# Onset of inversion at a high-barrier contact

## 1. Premises and conventions

A metal fills $x<0$ and an n-type semiconductor fills $x>0$. The elementary charge is $q>0$ and $k$ is Boltzmann's constant. The subscript $s$ marks values at $x=0$ on the semiconductor side.

1. The contact is planar, unbiased and in equilibrium at temperature $T$, with one Fermi level $E_F$.
2. The semiconductor has uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, gap $E_g$ and effective densities of states $N_c$ and $N_v$. Its charge consists of electrons, holes and fully ionised donors of uniform density $N_D$. Far from the metal it is neutral and free of field.
3. Both band edges follow the macroscopic electrostatic potential rigidly, and the carrier densities depend on the local band edges. The model contains no image force and no confinement energy.
4. Both carriers obey Boltzmann statistics. As the working condition for nondegeneracy, $E_F$ lies at least $3kT$ inside the gap from each band edge at every $x$.
5. The electron barrier $\phi_{Bn}=E_c(0)-E_F$ is an **energy**, fixed by the interface and independent of $N_D$. It exceeds the bulk value of $E_c-E_F$, so the bands bend upward toward the metal.
6. The bulk is extrinsic: with $n_i$ the intrinsic density, $\delta=(n_i/N_D)^2\ll1$, and in particular $\delta<e^{-2}$.

Let $\psi(x)$ be minus the electrostatic potential, with $\psi(\infty)=0$. Then

$$E_c(x)=E_c(\infty)+q\psi(x),\qquad E_v(x)=E_c(x)-E_g ,$$

and upward bending means $\psi>0$. The reduced band bending is $u=q\psi/kT$. The surface is called *inverted* when its hole density exceeds the donor density, $p_s>N_D$.

## 2. Carrier densities

By premise 4,

$$n=N_c\,e^{-(E_c-E_F)/kT},\qquad p=N_v\,e^{-(E_F-E_v)/kT}. \tag{1}$$

The Fermi level cancels in the product, so at every $x$

$$np=n_i^2=N_cN_v\,e^{-E_g/kT}. \tag{2}$$

Call the bulk densities $n_0$ and $p_0$. Neutrality requires $n_0-p_0=N_D$, and with (2)

$$n_0=\tfrac12\left(N_D+\sqrt{N_D^2+4n_i^2}\right),\qquad p_0=\frac{n_i^2}{n_0}.$$

Since $n_0>N_D$, it follows that $p_0<\delta N_D$ and hence $n_0<(1+\delta)N_D$. The bulk position of the Fermi level is

$$\xi\equiv(E_c-E_F)_{\rm bulk}=kT\ln\frac{N_c}{n_0}. \tag{3}$$

Inserting the bent band edges in (1) gives

$$n=n_0e^{-u},\qquad p=p_0e^{u},\qquad u_s=\frac{q\psi_s}{kT}=\frac{\phi_{Bn}-\xi}{kT}. \tag{4}$$

## 3. The inversion threshold

At the metal, $E_F-E_v(0)=E_g-\phi_{Bn}$. Equation (1) then gives

$$p_s=N_v\exp\left(-\frac{E_g-\phi_{Bn}}{kT}\right). \tag{5}$$

The doping does not appear: the barrier fixes the surface hole density. Because $p_s$ increases with $\phi_{Bn}$, taking logarithms shows that $p_s>N_D$ is equivalent to

$$\phi_{Bn}>\phi_{\rm inv}\equiv E_g-kT\ln\frac{N_v}{N_D}. \tag{6}$$

To bring in the bulk Fermi level, split the logarithm:

$$\ln\frac{N_v}{N_D}=\ln\frac{N_c}{n_0}-\ln\frac{N_c}{N_v}+\ln\frac{n_0}{N_D}.$$

The first term is $\xi/kT$ by (3). The last lies between $0$ and $\delta$ and is dropped by premise 6. The inversion condition becomes

$$\boxed{\;\phi_{Bn}>E_g-(E_c-E_F)_{\rm bulk}+kT\ln\frac{N_c}{N_v}\;} \tag{7}$$

By (6), each factor of ten less in doping lowers the threshold by $kT\ln10$. At a fixed barrier, the contact is inverted for all donor densities below the value (5) that satisfy the premises.

The band bending at onset follows from $p_0e^{u}=N_D$:

$$u_{\rm inv}=\ln\frac{N_D}{p_0}=2\ln\frac{N_D}{n_i}+\ln\frac{n_0}{N_D}. \tag{8}$$

The last term is again below $\delta$. Premise 6 gives $u_{\rm inv}>\ln(1/\delta)>2$. Equations (4) and (8) combine to

$$\frac{p}{N_D}=e^{u-u_{\rm inv}},\qquad \frac{p_s}{N_D}=e^{(\phi_{Bn}-\phi_{\rm inv})/kT}. \tag{9}$$

Holes outnumber *electrons* at the surface from a lower barrier onward. By (2), $p_s=n_s$ means $p_s=n_i$, and (5) places this point at

$$\phi_i=\frac{E_g}{2}+\frac{kT}{2}\ln\frac{N_c}{N_v}=\phi_{\rm inv}-kT\ln\frac{N_D}{n_i}. \tag{10}$$

Between $\phi_i$ and $\phi_{\rm inv}$ the ordering is $n_s<p_s<N_D$, so the donors still supply most of the local charge.

## 4. First integral of Poisson's equation

The charge density is $\rho=q(N_D+p-n)$. Since $\psi$ is minus the potential, Poisson's equation reads $\psi''=\rho/\varepsilon$. With (4),

$$L_D^2\,u''=\frac{N_D+p_0e^{u}-n_0e^{-u}}{N_D},\qquad L_D=\sqrt{\frac{\varepsilon kT}{q^2N_D}}, \tag{11}$$

where $L_D$ is the Debye length. Multiply by $u'$ and use $u'u''=\tfrac12(u'^2)'$. Integrate from the bulk, where $u=u'=0$:

$$\tfrac12L_D^2\,u'^2=G(u),\qquad G(u)=u+\frac{p_0(e^{u}-1)+n_0(e^{-u}-1)}{N_D}. \tag{12}$$

The right side of (11) is $dG/du$. It vanishes at $u=0$ and increases with $u$, so $G>0$ for $u>0$. Therefore $u'$ has no zero while $u>0$, and $u$ falls monotonically from $u_s$ toward zero. The field component $\psi'$ is negative: the field points toward the metal. Its magnitude is

$$F=-\frac{kT}{q}u'=\frac{kT}{qL_D}\sqrt{2G(u)}=\sqrt{\frac{2kTN_D}{\varepsilon}\,G(u)}. \tag{13}$$

Using $n_0+p_0=N_D+2p_0$, regroup (12) as

$$G=u-1+\frac{p}{N_D}+r,\qquad r=\frac{n-2p_0}{N_D}. \tag{14}$$

For $u\ge u_{\rm inv}$ we have $p\ge N_D$, so $n\le\delta N_D$ by (2). Together with $p_0<\delta N_D$ this gives $|r|<2\delta$. Dropping $r$, the surface field at and beyond onset is

$$F_s^2=\frac{2kT}{\varepsilon}\Big[N_D(u_s-1)+p_s\Big]. \tag{15}$$

## 5. When holes change the field

For reference, remove the holes at the same band bending. Setting $p_0=0$ and $n_0=N_D$ in (12) gives $G=u-1+e^{-u}$. For $u\ge u_{\rm inv}$ the exponential is at most $p_0/N_D<\delta$ and is dropped as well. The field without holes is

$$F_0^2=\frac{2kTN_D}{\varepsilon}(u_s-1). \tag{16}$$

Dividing (15) by (16),

$$\boxed{\;\frac{F_s}{F_0}=\sqrt{1+\eta},\qquad \eta=\frac{p_s}{N_D\,(q\psi_s/kT-1)}\;} \tag{17}$$

A fractional rise $f$ of the field thus requires $p_s=f(2+f)\,N_D(u_s-1)$. For $u_s\gg1$, a rise of order unity requires $p_s$ comparable with $N_D\,q\psi_s/kT$, which exceeds the inversion density $N_D$ by the factor $u_s$.

**At onset.** Write $a=u_{\rm inv}-1>1$. At $p_s=N_D$ the holes double the positive charge density at the surface, yet $\eta=1/a$. Since $\sqrt{1+\eta}<1+\eta/2$, the field rises by a fraction less than $1/(2a)$.

**Field threshold.** Define $\phi_*$ as the barrier at which $\eta=1$. There the two terms of (15) are equal and $F_s=\sqrt2\,F_0$. By (9),

$$\eta=\frac{e^{u_s-u_{\rm inv}}}{u_s-1},\qquad \frac{d\ln\eta}{du_s}=\frac{u_s-2}{u_s-1}>0\quad(u_s>2).$$

So $\eta$ grows monotonically and without bound from $1/a<1$, and it passes unity at a single value $u_*>u_{\rm inv}$:

$$u_*=u_{\rm inv}+\ln(u_*-1),\qquad \phi_*=\phi_{\rm inv}+kT\ln(u_*-1). \tag{18}$$

To bound the interval between the thresholds, put $\Delta=u_*-u_{\rm inv}>0$. Then (18) reads $\Delta=\ln(a+\Delta)$. The inequalities $\ln a<\ln(a+\Delta)<\ln a+\Delta/a$ give

$$kT\ln a<\phi_*-\phi_{\rm inv}<\frac{a}{a-1}\,kT\ln a. \tag{19}$$

## 6. Why the thresholds differ

By Gauss's law, $\varepsilon F_s$ equals the charge per unit area of the semiconductor, so each density counts with the thickness it occupies. Define the donor-layer width $W$ by $qN_DW=\varepsilon F_0$. By (4) and (13), $\ln p$ falls with slope $qF/kT$, so in the field $F_0$ the holes have the decay length $\lambda=kT/(qF_0)$. Equation (16) gives

$$W=L_D\sqrt{2(u_s-1)},\qquad \lambda=\frac{W}{2(u_s-1)},\qquad \frac{p_s\lambda}{N_DW}=\frac{\eta}{2}. \tag{20}$$

This ratio of hole charge to donor charge is the first-order term of $\sqrt{1+\eta}$. The factor $u_s-1$ in (17) therefore expresses the thinness of the hole layer.

The inverted region, where $p>N_D$, extends from the metal to the plane $u=u_{\rm inv}$. From (12), $dx=-L_D\,du/\sqrt{2G}$. With (9) and (14), its thickness is

$$x_{\rm inv}=L_D\int_{u_{\rm inv}}^{u_s}\frac{du}{\sqrt{2\left(u-1+e^{u-u_{\rm inv}}\right)}}. \tag{21}$$

**Range of validity.** The results hold under premises 1–6, with $u_s\ge u_{\rm inv}$ for (15)–(21). Because $u$ is monotonic, $E_F$ is closest to $E_c$ in the bulk and closest to $E_v$ at the metal. Premise 4 therefore reduces to $\xi\ge3kT$ and $E_g-\phi_{Bn}\ge3kT$.

## 7. Illustration: a model of IrSi on lightly doped n-Si

Take $T=$ 300 K and $N_D=$ 10¹⁵ cm⁻³. The compiled values for silicon are $E_g=$ 1.12 eV (Wing 2021) and $\varepsilon_r=$ 11.7 (Ioffe Institute). Assume $N_c=$ 3 × 10¹⁹ cm⁻³, $N_v=$ 10¹⁹ cm⁻³ and, for the silicide contact, $\phi_{Bn}=$ 0.95 eV. The results below belong to this model, since they rest on the three assumed parameters.

**Bulk.** Here $kT=$ 25.9 meV, $n_i=$ 6.8 × 10⁹ cm⁻³, $\xi=$ 0.267 eV and $L_D=$ 129 nm. The parameter $\delta=$ 4.6 × 10⁻¹¹ satisfies premise 6.

**Thresholds.** Equations (10), (6) and (18) give $\phi_i=$ 0.574 eV, $\phi_{\rm inv}=$ 0.882 eV and $\phi_*=$ 0.966 eV. The interval $\phi_*-\phi_{\rm inv}$ is 84.3 meV, between the bounds 80.8 meV and 84.5 meV of (19).

| Case | $\phi_{Bn}$ (eV) | $u_s$ | $p_s/N_D$ | $\eta$ | $F_s/F_0$ |
|---|---|---|---|---|---|
| Onset of inversion | 0.882 | 23.8 | 1 | 0.0439 | 1.022 |
| Assumed barrier | 0.950 | 26.4 | 13.9 | 0.548 | 1.244 |
| Field threshold | 0.966 | 27.1 | 26.1 | 1 | 1.414 |

Premise 4 holds in all three rows: $\xi/kT=$ 10.3, and the smallest value of $(E_g-\phi_{Bn})/kT$ is 5.95.

**At the assumed barrier.** Equation (5) gives $p_s=$ 1.39 × 10¹⁶ cm⁻³. The inverted region is 45.0 nm thick, less than a tenth of $W=$ 922 nm. The holes raise the surface field from $F_0=$ 14.3 kV/cm to $F_s=$ 17.7 kV/cm. The model contact lies between the two thresholds: its surface hole density is 13.9 times the donor density, while its surface field exceeds the value without holes by 24 %.

How far past the onset of inversion must the barrier rise before the holes change the surface field? The plot shows $F_s/F_0$ against $\phi_{Bn}$ at $T=$ 300 K and $N_D=$ 10¹⁵ cm⁻³, computed from (12) and (13) with and without holes, which reduces to (17) from $\phi_{\rm inv}$ onward. The holes add only 2.2 % to the field at $\phi_{\rm inv}$; the ratio reaches $\sqrt2$ at $\phi_*$, which lies 84.3 meV higher, and climbs steeply beyond it.

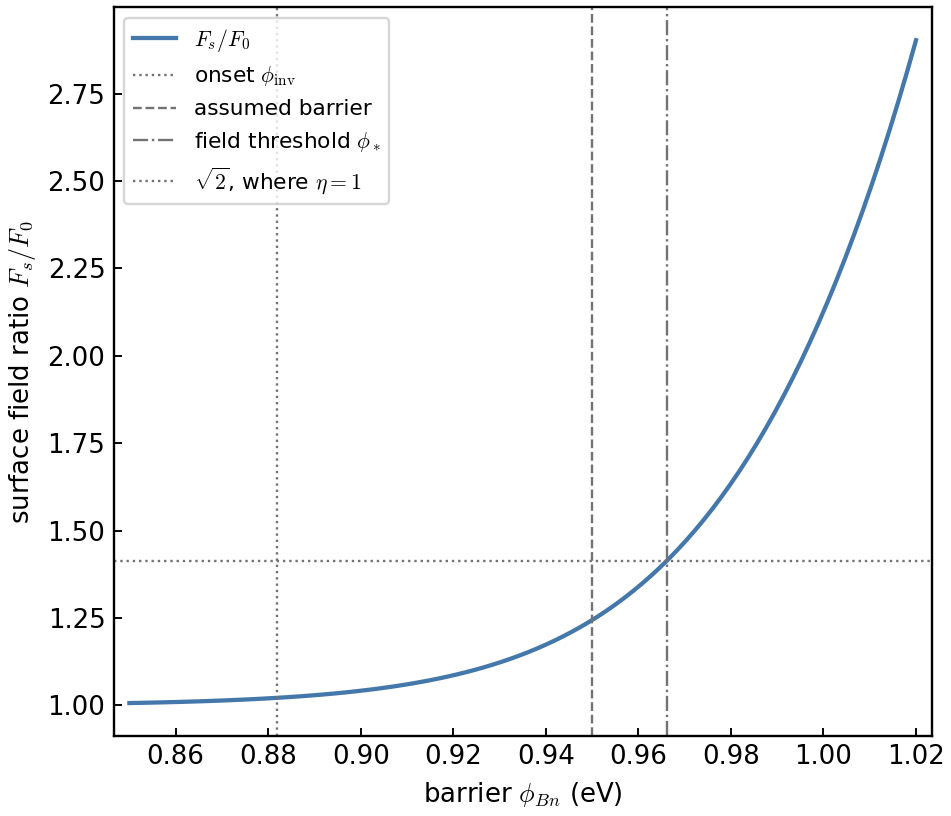

